\section*{How much extra bake time is a linear cool-down worth?}

\textbf{Question.} A resist film leaves its 90~$^\circ$C bake after an EUV exposure and cools on a chill plate. The acid keeps diffusing while the film is warm. If the temperature falls linearly at a rate $r$, how many seconds at the bake temperature $T_b$ would give the same extra blur? I have the estimate $RT_b^2/(Er)$ for Arrhenius diffusion with activation energy $E$. What is the smallest model in which I can check it in closed form, and which conditions does the estimate need?

\section*{Answer}

One Fourier mode of the acid image is enough. The cool-down adds $2D(T_b)\,t_{\mathrm{eq}}$ to the acid variance, and $t_{\mathrm{eq}}\approx RT_b^2/(Er)$ when two conditions hold: $E\gg RT_b$, and a ramp long enough that $E(T_b-T_0)/(RT_bT_0)\gg 1$, where $T_0$ is the cold end of the ramp.

\subsection*{The one-mode model}

Premises: the acid is neither created nor lost, the film has one temperature $T(t)$ at each moment, and the diffusion coefficient depends on temperature alone,
\begin{equation}
D(T)=D_\infty\,e^{-E/(RT)} ,
\end{equation}
with constant $D_\infty$ and $E$. Here $E$ is an energy per mole, $R$ is the gas constant, temperatures in formulas are absolute, and $r>0$ is the magnitude of the rate.

Take a line-and-space acid image of pitch $p$ with a single harmonic,
\begin{equation}
c(x,t)=\bar c+A(t)\cos qx,\qquad q=\frac{2\pi}{p},\qquad 0<A<\bar c .
\end{equation}
The diffusion equation $\partial_t c=D\,\partial_x^2c$ reduces to $\dot A=-q^2D(T(t))\,A$. Over a ramp that lasts from $t=0$ to $t=t_r$,
\begin{equation}
\frac{A(t_r)}{A(0)}=\exp\!\left[-q^2\int_0^{t_r}D(T(t))\,dt\right].
\label{eq:mode}
\end{equation}

To read this as a blur, convolve the image with a normalised Gaussian of variance $s^2$. That multiplies the mode by $e^{-q^2s^2/2}$. Equating the two factors gives
\begin{equation}
s^2=2\int_0^{t_r}D(T(t))\,dt\equiv 2D(T_b)\,t_{\mathrm{eq}} .
\label{eq:var}
\end{equation}
The last step defines $t_{\mathrm{eq}}$: a hold of that length at $T_b$ leaves the mode with the same amplitude as the ramp does.

\subsection*{The ramp integral in closed form}

For cooling, $T=T_b-rt$; for heating, $T=T_0+rt$. In both cases the film spends a time $dT/r$ in each interval $dT$, so both directions give
\begin{equation}
t_{\mathrm{eq}}=\frac1r\int_{T_0}^{T_b}\exp\!\left[-\frac ER\left(\frac1T-\frac1{T_b}\right)\right]dT .
\end{equation}
Define
\begin{equation}
\eta=\frac{E}{RT_b},\qquad Y=\eta\left(\frac{T_b}{T_0}-1\right),
\end{equation}
and substitute $y=\eta(T_b/T-1)$. Then $T=T_b/(1+y/\eta)$, and
\begin{equation}
t_{\mathrm{eq}}=\frac{RT_b^2}{Er}\,F,\qquad
F=\int_0^Y\frac{e^{-y}}{(1+y/\eta)^2}\,dy .
\label{eq:F}
\end{equation}

With the exponential integral $E_1(z)=\int_z^\infty e^{-s}s^{-1}ds$, and with $\theta=E/R$, the function $e^{-\theta/T}$ has the antiderivative $Te^{-\theta/T}-\theta E_1(\theta/T)$. Inserting the limits yields
\begin{equation}
F=\eta\left[1-\eta e^{\eta}E_1(\eta)-\frac{T_0}{T_b}e^{-Y}+\eta e^{\eta}E_1(\eta+Y)\right].
\label{eq:closed}
\end{equation}
This solves the one-mode model in closed form.

\subsection*{Where the short formula comes from}

The estimate $RT_b^2/(Er)$ amounts to $F=1$. The integrand in (\ref{eq:F}) lies below $e^{-y}$ for $y>0$, so $F<1$. For a lower bound, note that for $z\ge0$
\begin{equation}
(1-2z)(1+z)^2=1-3z^2-2z^3\le1 ,
\end{equation}
hence $(1+z)^{-2}\ge1-2z$. Setting $z=y/\eta$ and integrating,
\begin{equation}
F\ge 1-e^{-Y}-\frac2\eta\left[1-(1+Y)e^{-Y}\right]>1-e^{-Y}-\frac2\eta .
\label{eq:bound}
\end{equation}
So the short formula overestimates $t_{\mathrm{eq}}$, and $F$ approaches 1 when $\eta\gg1$ and $Y\gg1$. These are the two conditions stated at the top. If $T_0/T_b<1$ is held fixed while $\eta\to\infty$, then $Y\to\infty$ as well, and $F\to1$.

\subsection*{Numbers for a chill plate}

Consider a model resist with assumed values $E=$ 100~kJ/mol and $D(T_b)=$ 0.2~nm$^2$/s, cooled at an assumed constant rate of 5~K/s. The bake lasts 60~s at 90~$^\circ$C, the pitch is 40~nm, and the count stops when the film reaches 23~$^\circ$C. The ramp then lasts 13.4~s, with $\eta=$ 33.1 and $Y=$ 7.49.

\begin{center}
\begin{tabular}{lcc}
 & Short formula & Closed form \\
\hline
$t_{\mathrm{eq}}$ (s) & 2.19 & 2.07 \\
Added variance (nm$^2$) & 0.877 & 0.828 \\
Contrast factor of the ramp & 0.98924 & 0.98983
\end{tabular}
\end{center}

The closed form gives $F=$ 0.944, above the lower bound of 0.939 from (\ref{eq:bound}). The short formula is too large by 5.9\%.

The bake alone contributes a variance of 24~nm$^2$. Bake and cool-down together give 24.8~nm$^2$, because the integrals of $D$ add. The amplitude $A$ falls to 0.744 of its initial value at the end of the bake and to 0.736 at the end of the cool-down.

To see the second condition at work, stop the ramp at 80~$^\circ$C with everything else unchanged. Now $Y=$ 0.938 and $F=$ 0.594, so this part of the ramp is worth 1.30~s. The value of $\eta$ has not changed; the ramp is too short for the short formula.

The plot below shows $t_{\mathrm{eq}}$ against the temperature at which the ramp ends, for a start at 90~$^\circ$C with $E=$ 100~kJ/mol and $r=$ 5~K/s held fixed; the vertical line marks the stop at 80~$^\circ$C. Most of the equivalent time is collected in the first few tens of kelvin below the bake temperature. On longer ramps the closed form levels off slightly below the short formula, and the gap that remains is due to the finite $\eta$.

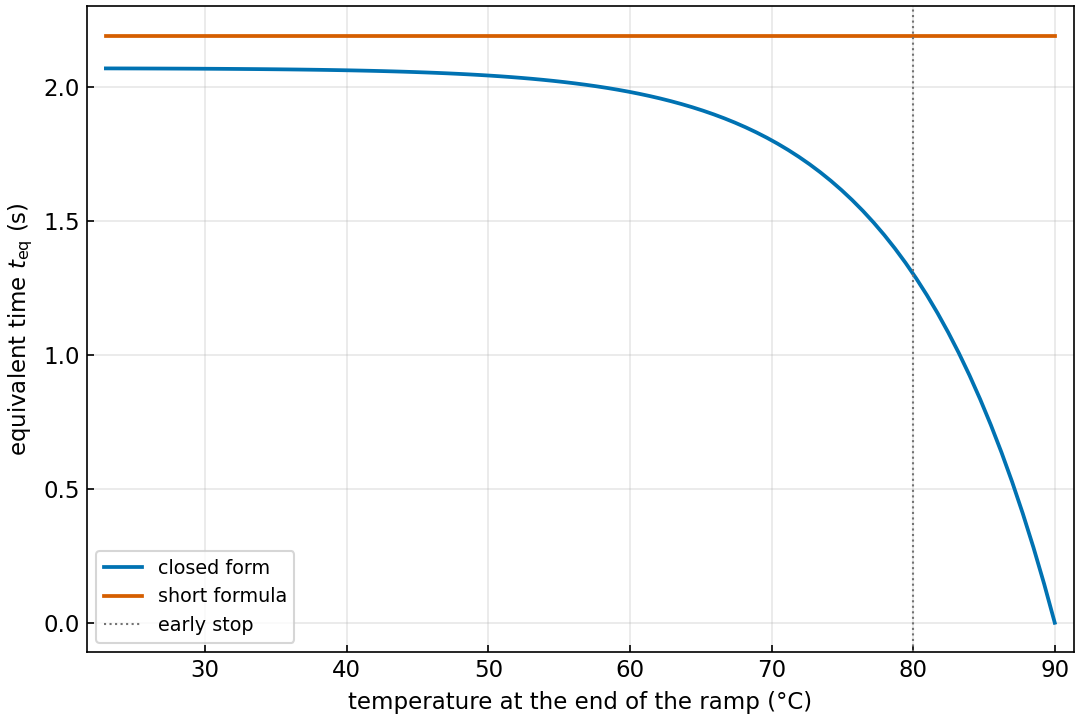

\subsection*{Does one mode represent the general case?}

Yes, for two reasons. First, $t_{\mathrm{eq}}$ does not contain $q$. The diffusion equation is linear, so every Fourier mode of an arbitrary image leaves the ramp with the amplitude it would have after a hold of $t_{\mathrm{eq}}$ at $T_b$. The whole profile is therefore the same in the two cases.

Second, the variance rule follows directly for a localised acid profile on a line. Normalise it to $\int c\,dx=1$ and let $c$ fall off fast enough that boundary terms vanish. Two integrations by parts give
\begin{equation}
\frac{d}{dt}\int x^2c\,dx=D\int x^2\,\partial_x^2c\,dx=2D(T(t)) ,
\end{equation}
while the mean position stays fixed. Integrating over the ramp adds
\begin{equation}
\Delta\sigma^2=2\int_0^{t_r}D(T(t))\,dt=2D(T_b)\,t_{\mathrm{eq}}
\end{equation}
to the variance, in agreement with (\ref{eq:var}). With $\eta\gg1$ and $Y\gg1$ this becomes
\begin{equation}
\Delta\sigma^2\approx 2D(T_b)\,\frac{RT_b^2}{Er} .
\end{equation}